Repulsion of two elementary charges in a polarizable sheet, Rytova–Keldysh model: zero thickness, polarizability $\chi=8$ nm, surroundings with mean permittivity 2. No particular material.

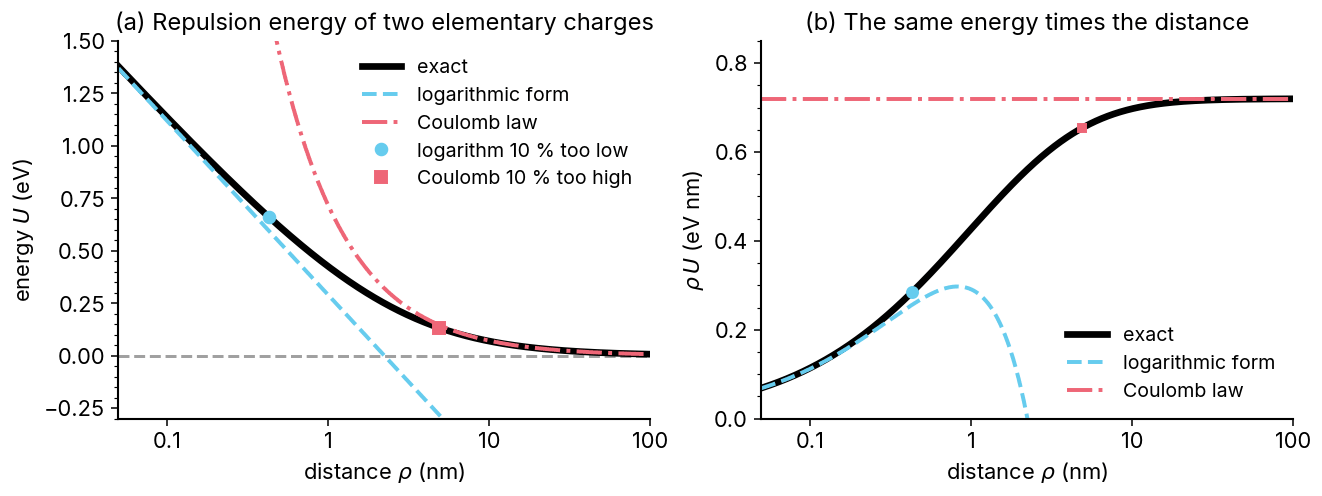

In (a) the black curve starts out parallel to the blue dashed line, then bends away and flattens. On this logarithmic axis the steepness is $-dU/d\ln\rho=e\rho E$, with $E$ the in-plane field of one charge. The sheet's polarization carries the flux $2\pi\rho\,\varepsilon_0\chi E$ through a circle of radius $\rho$, so steepness is flux, up to a constant. The blue line fixes the constant: it is the limit in which the sheet carries the whole flux $e$. Hence

$$f(\rho)=\frac{\text{steepness of black}}{\text{steepness of blue}}$$

is the share of the flux still in the sheet at $\rho$.

That gives me the screening charge, which isn't plotted. The bound charge inside the circle must be $-fe$. A bound point charge $-e$ sits right on the free charge, so the surrounding positive cloud has $(1-f)e$ inside $\rho$.

Quick sum, from 1 nm to the salmon square at 4.9 nm:

- black drops by 0.29 eV over 0.69 decade: 0.42 eV per decade
- blue, between 0.1 and 1 nm: 0.83 eV per decade
- $f\approx0.42/0.83=0.51$, assigned to the logarithmic midpoint, $\sqrt{1\times4.9}\approx2.2$ nm

So about 49% of the cloud lies within 2.2 nm. The exact solution puts the half-charge radius at 2.34 nm. The flux reading holds.

Same ruler for 1 nm: take the black drop from 0.5 to 2 nm, divide by 0.60 decade, compare with blue. Just under a third of the cloud is inside.

And at the salmon square? From 2.5 to 10 nm black drops by 0.16 eV over 0.60 decade, so $f\approx0.27/0.83\approx0.32$ near 5 nm. Odd consequence for (b): the energy there is already within 10% of Coulomb's law, yet roughly a third of the cloud still lies farther out.